# How via area limits silicon thickness

A die of area $A$ carries $n$ identical vias through silicon of thickness $t$. Each via has width $w$ (side or diameter) and sits in its own square cell, with a keep-out margin $k$ on every side. Cells do not overlap, and together they may occupy at most a fraction $f$ of the die. The aspect ratio is depth over width, and $a$ is the largest value the process allows, so $w \ge t/a$.

## The ceiling

The cell side is $w+2k$, so the area budget reads

$$n\,(w+2k)^2 \le fA .$$

Both sides are positive. Taking square roots gives $w \le s-2k$, where $s=\sqrt{fA/n}$ is the largest cell side the budget allows. Combining this with $w\ge t/a$ gives

$$t \le T = a\left(\sqrt{\frac{fA}{n}}-2k\right).$$

Choosing $w=s-2k$ and $t=aw$ reaches the ceiling. A positive thickness requires $s>2k$.

## Dimensional analysis

The quantities $t$ and $k$ are lengths, $A$ is a length squared, and $a$, $n$ and $f$ are pure numbers. The ceiling joins them into two groups:

$$\frac{T}{as}=1-\kappa,\qquad \kappa=\frac{2k}{s}=\sqrt{\frac{n}{n_0}},\qquad n_0=\frac{fA}{4k^2}.$$

Here $\kappa$ is the share of the largest permitted cell side $s$ taken by margins, and $n_0$ is the count at which margins alone exhaust the budget. If $k$ shrinks by a factor $\lambda$ at fixed $fA$ and $a$, and $n$ grows by $\lambda^{-2}$, then $\kappa$ is unchanged and $T$ shrinks by $\lambda$.

## Regimes of each parameter

**Via count.** In terms of $n_0$,

$$T=2ka\left(\sqrt{n_0/n}-1\right).$$

For $n\ll n_0$ the leading term is $a\sqrt{fA/n}$, and the margin subtracts $2ka$, whatever the count. Near the limit, set $n=n_0(1-\delta)$ with small positive $\delta$. Expanding $(1-\delta)^{-1/2}$ gives

$$T=ka\,\delta\left(1+\tfrac34\delta+\dots\right).$$

**Area fraction and die area.** Both enter through the product $fA$. At fixed $A$ the threshold is $f_0=4k^2n/A$. Just above it, with $f=f_0(1+\varepsilon)$,

$$T=ka\,\varepsilon\left(1-\tfrac14\varepsilon+\dots\right).$$

For $f\gg f_0$, $T$ approaches $a\sqrt{fA/n}$ with relative correction $-\sqrt{f_0/f}$. Since $f\le1$, this regime needs $f_0\ll1$. The same expansions hold for $A$ at fixed $f$, with threshold $A_0=4k^2n/f$.

**Margin.** The ceiling falls linearly from $as$ at $k=0$ to zero at $k=s/2$.

**Aspect ratio.** The ceiling is proportional to $a$. Two regimes appear when $t$ is fixed and the area share is the unknown:

$$\varphi=\frac{n}{A}\left(\frac ta+2k\right)^2 .$$

- For small $a$, $\varphi=\dfrac{nt^2}{a^2A}\left(1+\dfrac{4ka}{t}+\dots\right)$: via width dominates.
- For large $a$, $\varphi=\dfrac{4k^2n}{A}\left(1+\dfrac{t}{ka}+\dots\right)$: margins set a floor that a higher aspect ratio cannot remove.

## Where the crossovers lie

The logarithmic sensitivities of the ceiling are

$$\frac{\partial\ln T}{\partial\ln n}=-\frac{1}{2(1-\kappa)},\qquad \frac{\partial\ln T}{\partial\ln k}=-\frac{\kappa}{1-\kappa}.$$

They are equal at $\kappa=\tfrac12$, where the largest permitted via width equals the two margins together. This crossover lies at $n=n_0/4$, $f=4f_0$, $A=4A_0$ or $k=s/4$, each with the other parameters fixed. For a given thickness, the aspect-ratio crossover is $a=t/(2k)$.

## Backside power through thin silicon

Take silicon 500 nm thick. The model assumes $a=$ 10, $k=$ 40 nm, $f=$ 2 %, $A=$ 100 mm² and $n=$ 10⁸.

The budget side is $s=$ 141 nm and the ceiling is $T=$ 614 nm, so the chosen thickness fits. Its vias are 50 nm wide and their cells use 1.69 % of the die. The margin floor is 0.640 %.

With the other parameters held fixed, this thickness permits:

- at most 1.18 × 10⁸ vias;
- a margin of at most 45.7 nm;
- a process aspect-ratio limit no lower than 8.14.

Here $\kappa=$ 0.566, above the crossover. The sensitivities are −1.15 to count and −1.30 to margin, so a small relative cut in margin raises the ceiling more than an equal relative cut in count.

The table adds two further assumed counts. Its last column is the two-term expansion near $n_0=$ 3.12 × 10⁸.

| $n$ | $\kappa$ | $T$ (nm) | $as$ (nm) | Near-limit form (nm) |
|---|---|---|---|---|
| 10⁷ | 0.179 | 3670 | 4470 | 668 |
| 10⁸ | 0.566 | 614 | 1410 | 411 |
| 3 × 10⁸ | 0.980 | 16.5 | 816 | 16.5 |

The crossover count is 7.81 × 10⁷, where the ceiling is $2ka=$ 800 nm. The chosen thickness lies below that value, so at its own ceiling the margins take more of the cell side than the via does.

The two regimes of the via count, the margin-free form $as$ at small $n$ and the two-term expansion near $n_0$, are plotted with the full ceiling for $a=$ 10, $k=$ 40 nm, $f=$ 2 % and $A=$ 100 mm². The difference between $as$ and $T$ is $2ka=$ 800 nm at every count; on the logarithmic scale the curves separate because the ratio $T/as$ falls as $n$ grows. The two-term form lies well below the ceiling at small counts and merges with it towards the right edge.

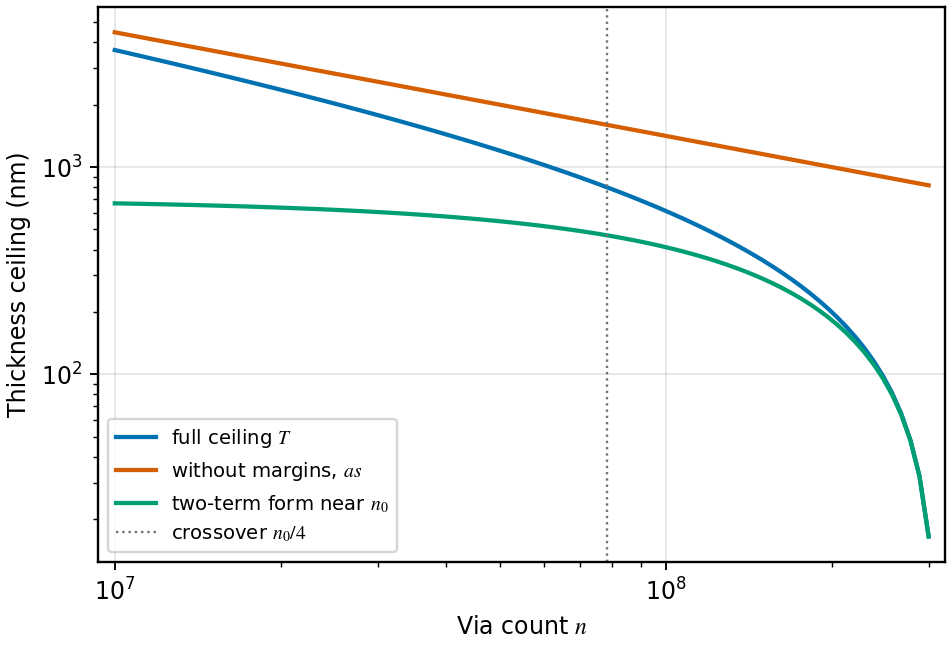

